# Fowler–Nordheim programming of a charge-trap cell: logarithmic growth and a false plateau

## Statement

A charge-trap cell is programmed from the uncharged state at a constant gate drive $V>0$. Electrons cross the tunnel oxide with the Fowler–Nordheim current density

$$J(E)=AE^2\exp(-B/E), \tag{1}$$

where $E$ is the magnitude of the field in that oxide and $A$, $B$ are positive constants. Every injected electron is captured in a sheet at a fixed oxide-equivalent distance $d_g$ from the gate. Let $T$ be the equivalent oxide thickness of the whole stack, $\varepsilon_{ox}$ the absolute permittivity of the tunnel oxide, and $E_0=V/T$ the initial field. The field and the threshold shift at time $t$ are then

$$E(t)=\frac{B}{\ln\!\left[\exp(B/E_0)+\dfrac{ABd_g}{\varepsilon_{ox}T}\,t\right]},\qquad \Delta V_T(t)=V-TE(t). \tag{2}$$

With the abbreviations

$$b=\frac{B}{E_0},\qquad \tau=\frac{\varepsilon_{ox}T}{ABd_g}\,e^{b},\qquad \Lambda(t)=\ln\!\left(1+\frac{t}{\tau}\right), \tag{3}$$

the shift takes the form

$$\Delta V_T(t)=V\,\frac{\Lambda}{b+\Lambda}. \tag{4}$$

This transient has three properties.

1. The shift rises at every finite time and passes each level below $V$ in a finite time. It has no plateau below $V$.
2. For $t\gg\tau$ and $\Lambda\ll b$ it grows nearly as the logarithm of time, $\Delta V_T\approx(V/b)\ln(t/\tau)$.
3. Its limit for $t\to\infty$ is the whole drive $V$, and the remaining gap closes as $BT/\ln(t/\tau)$.

For the model TANOS cell whose assumed parameters are listed below, a pulse of 18 V and 100 µs gives a shift of 4.82 V. An attempt that presupposes saturation gives the wrong value 0.905 V.

## Premises and rate equation

The results hold under the following premises.

- The stack is planar and laterally uniform. It consists of a tunnel oxide, a trapping layer and a blocking layer, each a linear dielectric, and its field follows the stored charge electrostatically.
- The drive $V$ is the voltage across these three layers: the gate voltage minus the flat-band voltage of the uncharged stack and minus the surface potential of the channel. It is constant from $t=0$ on.
- Electrons enter from the channel according to (1) at every $E>0$. No other current flows through the dielectrics.
- Capture is complete whatever the amount already stored. Captured electrons stay in their sheet, during the pulse and after it.
- The sheet is empty at $t=0$.

Let the tunnel oxide, the trapping layer and the blocking layer have thicknesses $t_{ox}$, $t_N$, $t_B$ and absolute permittivities $\varepsilon_{ox}$, $\varepsilon_N$, $\varepsilon_B$. The sheet lies in the trapping layer at a distance $x_N$ from the blocking layer. The two equivalent lengths are defined by

$$T=t_{ox}+\frac{\varepsilon_{ox}}{\varepsilon_N}t_N+\frac{\varepsilon_{ox}}{\varepsilon_B}t_B,\qquad d_g=\frac{\varepsilon_{ox}}{\varepsilon_N}x_N+\frac{\varepsilon_{ox}}{\varepsilon_B}t_B.$$

Write the stored charge per area as $-Q$, with $Q\ge0$. Between channel and sheet the displacement has magnitude $\varepsilon_{ox}E$. By Gauss's law it has magnitude $\varepsilon_{ox}E+Q$ between sheet and gate. The voltage drops add up to

$$V=E\,(T-d_g)+\left(E+\frac{Q}{\varepsilon_{ox}}\right)d_g=TE+\frac{Qd_g}{\varepsilon_{ox}}. \tag{5}$$

Threshold is defined by a fixed state of the channel surface, and hence by a fixed surface potential and a fixed oxide field. By (5), the gate voltage that produces this state rises with the stored charge by

$$\Delta V_T=\frac{Qd_g}{\varepsilon_{ox}},\qquad\text{so that}\qquad E=\frac{V-\Delta V_T}{T} \tag{6}$$

during the pulse. Complete capture means $dQ/dt=J$. The shift therefore obeys

$$\frac{d\,\Delta V_T}{dt}=r(\Delta V_T),\qquad r(\Delta V_T)=\frac{d_g}{\varepsilon_{ox}}\,J\!\left(\frac{V-\Delta V_T}{T}\right). \tag{7}$$

With $J_0=J(E_0)$, the initial rate is

$$r_0=\frac{d_gJ_0}{\varepsilon_{ox}}=\frac{V}{b\,\tau}, \tag{8}$$

where the second form follows from (1) and (3). The wrong attempt and the mended derivation both start from (7).

### The model cell

TANOS denotes the layer sequence tantalum nitride gate, aluminium oxide blocking layer, silicon nitride trapping layer, silicon oxide tunnel layer and silicon channel. All entries of the following table are assumed parameters of a model with this sequence, and all numerical results belong to that model.

| Assumed parameter | Value |
|---|---|
| Tunnel oxide: thickness, relative permittivity | 4 nm, 3.9 |
| Trapping layer: thickness, relative permittivity | 6 nm, 7 |
| Blocking layer: thickness, relative permittivity | 14 nm, 9 |
| Position of the sheet, $x_N$ | 3 nm |
| Prefactor $A$ | 1 × 10⁻⁶ A/V² |
| Characteristic field $B$ | 240 MV/cm |

The drive is $V$ = 18 V and the pulse length is $t_p$ = 100 µs. These inputs give $T$ = 13.4 nm, $d_g$ = 7.74 nm and $E_0$ = 13.4 MV/cm. It follows that $b$ = 17.9, $J_0$ = 3.10 A/cm², $r_0$ = 6.94 V/µs and $\tau$ = 145 ns.

## A wrong attempt: charging to a saturation level

**The argument of this section is wrong, and so is its answer.** Its lines are labelled W1 to W4, and its shift is written $\Delta V_w$.

The stored electrons lower the tunnel field, and the lower field lowers the current. The attempt concludes from this feedback that the current shuts off at some shift $\Delta V_s$, and that the cell settles there like a capacitor charged through a resistor. It sets out to find that level from the initial fall of the rate.

From (1), $d\ln J/dE=2/E+B/E^2$, and from (6), $dE/d\Delta V_T=-1/T$. The slope of the rate at the start of the pulse is thus

$$r'(0)=-r_0\,\frac{b+2}{V}. \tag{W1}$$

The rate is taken to fall along this slope until it shuts off:

$$\frac{d\,\Delta V_w}{dt}=r_0\left[1-\frac{b+2}{V}\,\Delta V_w\right]\quad\text{throughout the pulse}. \tag{W2}$$

The bracket vanishes at the supposed saturation level, and the initial rate fixes a relaxation time:

$$\Delta V_s=\frac{V}{b+2},\qquad \tau_s=\frac{\Delta V_s}{r_0}=\frac{b}{b+2}\,\tau. \tag{W3}$$

Integration from $\Delta V_w(0)=0$ gives

$$\Delta V_w(t)=\Delta V_s\left[1-\exp(-t/\tau_s)\right]. \tag{W4}$$

In the model cell $\Delta V_s$ = 0.905 V and $\tau_s$ = 131 ns. The pulse lasts 766 relaxation times. The **wrong answer** is therefore that the cell saturates at 0.905 V early in the pulse, and that neither a longer pulse nor a further pulse at the same drive adds to the shift.

## The symptom: current still flows on the plateau

Under complete capture the stored charge is stationary when the injected current is zero. A claimed saturation level can therefore be tested by putting it back into the current law. By (6) and (W3), the field on the supposed plateau is

$$E_s=\frac{V-\Delta V_s}{T}=E_0\,\frac{b+1}{b+2}.$$

Since $B/E_s-B/E_0=b/(b+1)$, equation (1) gives

$$\frac{J(E_s)}{J_0}=\left(\frac{b+1}{b+2}\right)^{2}\exp\!\left(-\frac{b}{b+1}\right). \tag{9}$$

This ratio is positive for every $b>0$ and tends to $1/e$ for $b\to\infty$. A steeper current law thus does not rescue the plateau. In the model cell $E_s$ is 12.7 MV/cm, and the supposedly saturated cell still draws 35.0 % of its initial current, or 1.08 A/cm².

The charge balance shows the same contradiction. The plateau corresponds to a stored charge $Q_s=\varepsilon_{ox}\Delta V_s/d_g$, which is 2.52 × 10¹² electrons per cm². A cell held at the field $E_s$ for one pulse length would receive the charge $J(E_s)\,t_p$, and

$$\frac{J(E_s)\,t_p}{Q_s}=\frac{J(E_s)}{J_0}\,\frac{t_p}{\tau_s}.$$

This ratio is 268. The premises require all of that charge to be captured, while the plateau requires the stored charge to stay at $Q_s$. The two requirements are incompatible.

## The faulty line

The faulty line is **(W2)**. Line (W1) is a correct derivative, and (W3) and (W4) follow correctly from (W2). But (W2) replaces the rate by its tangent at $\Delta V_T=0$ and follows the tangent all the way to its zero. That zero is a property of the tangent. The rate (7) is positive for every $\Delta V_T<V$, because (1) is positive for every $E>0$. The feedback argument shows that the current decreases, and the expectation of saturation turned this into the claim that it stops.

The omitted curvature follows from (1):

$$\frac{d^2J}{dE^2}=A\left(2+\frac{2B}{E}+\frac{B^2}{E^2}\right)e^{-B/E}>0. \tag{10}$$

The expansion of the rate through second order is accordingly

$$\frac{r}{r_0}=1-(b+2)\frac{\Delta V_T}{V}+\frac{b^2+2b+2}{2}\left(\frac{\Delta V_T}{V}\right)^2+\dots \tag{11}$$

At $\Delta V_T=\Delta V_s$ the two terms kept in (W2) cancel. The first omitted term there equals $(b^2+2b+2)/[2(b+2)^2]$, which is 0.452 in the model cell. The attempt thus drops a positive term at the point where the terms it keeps sum to zero.

Equation (10) also fixes the sign of the error. The rate is strictly convex, so it lies above its tangent at every positive shift below $V$. The time needed to reach a given shift is the integral of the reciprocal rate. The solution of (7) therefore reaches every level below $\Delta V_s$ sooner than (W4) does, and it goes on rising afterwards. Hence $\Delta V_w(t)<\Delta V_T(t)$ for all $t>0$.

A check of the initial slope and curvature cannot reveal the fault. Differentiating (7) gives $rr'$ for the second time derivative of the shift and $rr'^2+r^2r''$ for the third. Since (W2) has the correct $r(0)$ and $r'(0)$, the two solutions first differ in third order:

$$\Delta V_T-\Delta V_w=V\,\frac{b^2+2b+2}{6b^3}\left(\frac{t}{\tau}\right)^3+O(t^4).$$

Nor do these two initial data imply a plateau. The rate $r_0\exp(-\Delta V_T/\Delta V_s)$ has the same initial value and slope as (W2), yet it integrates to $\Delta V_s\ln(1+t/\tau_s)$, which has no upper bound. The behaviour at long times has to be taken from the full current law.

## The mended derivation

### Integration

At constant $V$, equations (1), (6) and (7) give an equation for the field alone:

$$\frac{dE}{dt}=-\frac{Ad_g}{\varepsilon_{ox}T}\,E^2e^{-B/E}. \tag{12}$$

Introduce $u=\exp(B/E)$. By the chain rule,

$$\frac{du}{dt}=-\frac{B}{E^2}\,e^{B/E}\,\frac{dE}{dt}=\frac{ABd_g}{\varepsilon_{ox}T}\equiv k.$$

The factor $E^2$ and the exponential both cancel, so $u$ rises at the constant rate $k$. With $u(0)=\exp(B/E_0)$,

$$\exp\!\left[\frac{B}{E(t)}\right]=\exp\!\left(\frac{B}{E_0}\right)+kt. \tag{13}$$

The right side is finite and greater than 1 at every finite $t\ge0$. The field therefore stays positive, and the substitution remains valid throughout. Taking the logarithm of (13) and using (6) proves (2).

By (3), $\tau=e^b/k$, so the right side of (13) is $e^b(1+t/\tau)$. Its logarithm is $b+\Lambda$, and

$$E=\frac{B}{b+\Lambda}=E_0\,\frac{b}{b+\Lambda}. \tag{14}$$

Inserting (14) into $\Delta V_T=V-TE$, with $TE_0=V$, proves (4).

### No plateau below the drive

Equations (1) and (13) give the current during the pulse:

$$\frac{J(t)}{J_0}=\left(\frac{b}{b+\Lambda}\right)^2\frac{1}{1+t/\tau}. \tag{15}$$

It is positive at every finite time, so the shift keeps rising. For $t\gg\tau$ it falls as $1/t$ times a squared inverse logarithm, whereas (W4) implies an exponential fall. Solving (4) for the time at which a chosen shift $\Delta V^*$ is reached gives

$$t^*=\tau\left[\exp\!\left(\frac{b\,\Delta V^*}{V-\Delta V^*}\right)-1\right]. \tag{16}$$

This time is finite for every $\Delta V^*<V$, which proves property 1. For the supposed saturation level it equals $\tau\,[e^{b/(b+1)}-1]$. The model cell passes that level after 229 ns, which is 0.229 % of the pulse.

### Nearly logarithmic growth

Equation (4) can be written as

$$\Delta V_T=\frac{(V/b)\,\Lambda}{1+\Lambda/b}. \tag{17}$$

The numerator is a pure logarithm of $1+t/\tau$, and it exceeds the shift by the fraction $\Lambda/b$ of the shift. For $\Lambda\ll b$ the denominator is close to 1, and for $t\gg\tau$ the function $\Lambda$ approaches $\ln(t/\tau)$. This proves property 2.

Differentiating (4) gives the slope against the logarithm of time without either restriction:

$$\frac{d\,\Delta V_T}{d\ln t}=\frac{TE^2}{B}\,\frac{t}{t+\tau}. \tag{18}$$

For $t\gg\tau$ this slope is proportional to $E^2$, and by (14) it declines as $(b+\Lambda)^{-2}$.

### The limit of long times

From (4) and $Vb=BT$,

$$V-\Delta V_T=\frac{BT}{b+\Lambda}.$$

The gap is positive and tends to zero, and its product with $\ln(t/\tau)$ tends to $BT$. This proves property 3. The shift is bounded, but its bound is the state of zero tunnel field, which is reached at no finite time. Halving the gap requires doubling $b+\Lambda$, that is, squaring the right side of (13).

### Dependence on the drive

The constant $k$ does not depend on $V$. Differentiating (2) with respect to $E_0$ at fixed $t$ gives $\partial E/\partial E_0=(E/E_0)^2/(1+t/\tau)$, which is the ratio (15). Since $E_0=V/T$,

$$\left.\frac{\partial\,\Delta V_T}{\partial V}\right|_t=1-\frac{J(t)}{J_0}. \tag{19}$$

Once the current has fallen far below its initial value, an increment of the drive passes almost entirely into the shift.

## Size of the error at 18 V and 100 µs

At the end of the pulse $\Lambda$ = 6.54. The field has fallen to 9.83 MV/cm, and the current density is still 0.00241 A/cm². Equation (4) gives a shift of **4.82 V**, against 0.905 V from the wrong attempt.

The attempt is too low by **3.91 V**, a factor of 5.32. It misses 81 % of the shift. By (6) it misses the same fraction of the stored charge, which amounts to 1.34 × 10¹³ electrons per cm².

The table follows the field (14), the shift (4) and the wrong shift (W4) at the same drive over a range of pulse lengths.

| Pulse length (µs) | $E$ (MV/cm) | $\Delta V_T$ (V) | Wrong $\Delta V_w$ (V) |
|---|---|---|---|
| 0.01 | 13.37 | 0.0668 | 0.0668 |
| 0.1 | 13.04 | 0.513 | 0.485 |
| 1 | 12.03 | 1.86 | 0.905 |
| 10 | 10.85 | 3.46 | 0.905 |
| 100 | 9.83 | 4.82 | 0.905 |
| 1000 | 8.98 | 5.95 | 0.905 |
| 10000 | 8.27 | 6.91 | 0.905 |

In the first row the two shifts differ by 0.084 %. Over the last four decades the wrong shift changes by 0.047 %, while the correct shift gains 1.59 V, 1.36 V, 1.14 V and 0.956 V in turn. The decrease of these gains is the effect of the denominator in (17). At $t_p$ the numerator of (17) alone would give 6.58 V, too high by 37 %, so the value for this pulse has to be taken from the full expression.

The full shift (4) is compared with the wrong shift (W4) and with the pure logarithm $(V/b)\Lambda$ as a function of pulse length, for the model cell at $V$ = 18 V. The three curves nearly coincide for pulses much shorter than $\tau$ = 145 ns, but the wrong shift then levels off at 0.905 V, while the full shift keeps rising through the marked pulse length $t_p$ and beyond. The pure logarithm lies above the full shift, and the gap between them widens as $\Lambda/b$ grows.

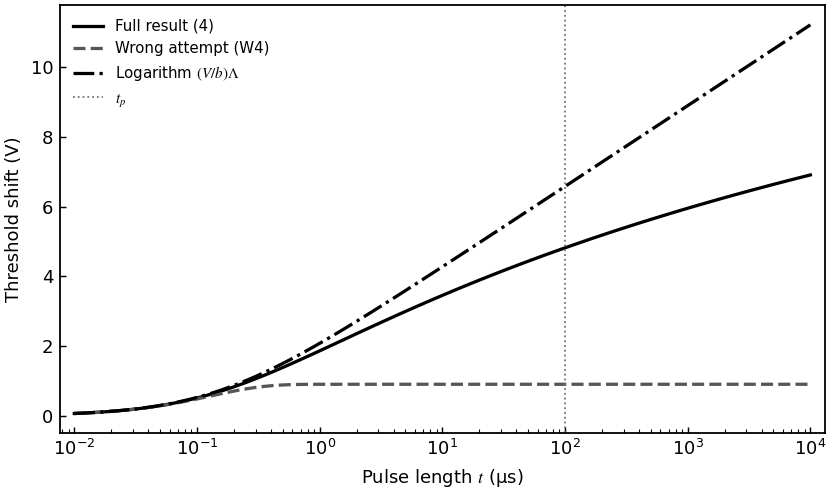

**The end of the pulse is no plateau either.** The first half of the pulse already produces 92 % of the final shift, but the slope (18) at $t_p$ corresponds to 1.24 V per decade. The stored charge is kept between pulses, and (7) does not contain the time explicitly, so ten equal pulses act as one pulse of tenfold length. They raise the shift to 5.95 V. Treating the value after one pulse as saturated would miss 1.14 V.

**The response to the drive is also wrong.** The supposed plateau is $\Delta V_s=V/(2+BT/V)$, whose derivative with respect to $V$ is $2(b+1)/(b+2)^2$. It predicts 0.0955 V of shift per volt of drive, whereas (19) gives 0.9992 V per volt at the end of the pulse.

**A reachable target appears unreachable.** Take a target shift $\Delta V^*$ = 4 V. Setting $\Delta V_s=\Delta V^*$, the wrong attempt demands a drive of at least $\Delta V^*+\sqrt{\Delta V^{*2}+BT\,\Delta V^*}$, which is 40.1 V. By (16), the model cell reaches this target at 18 V after 23.9 µs, within the pulse of 100 µs.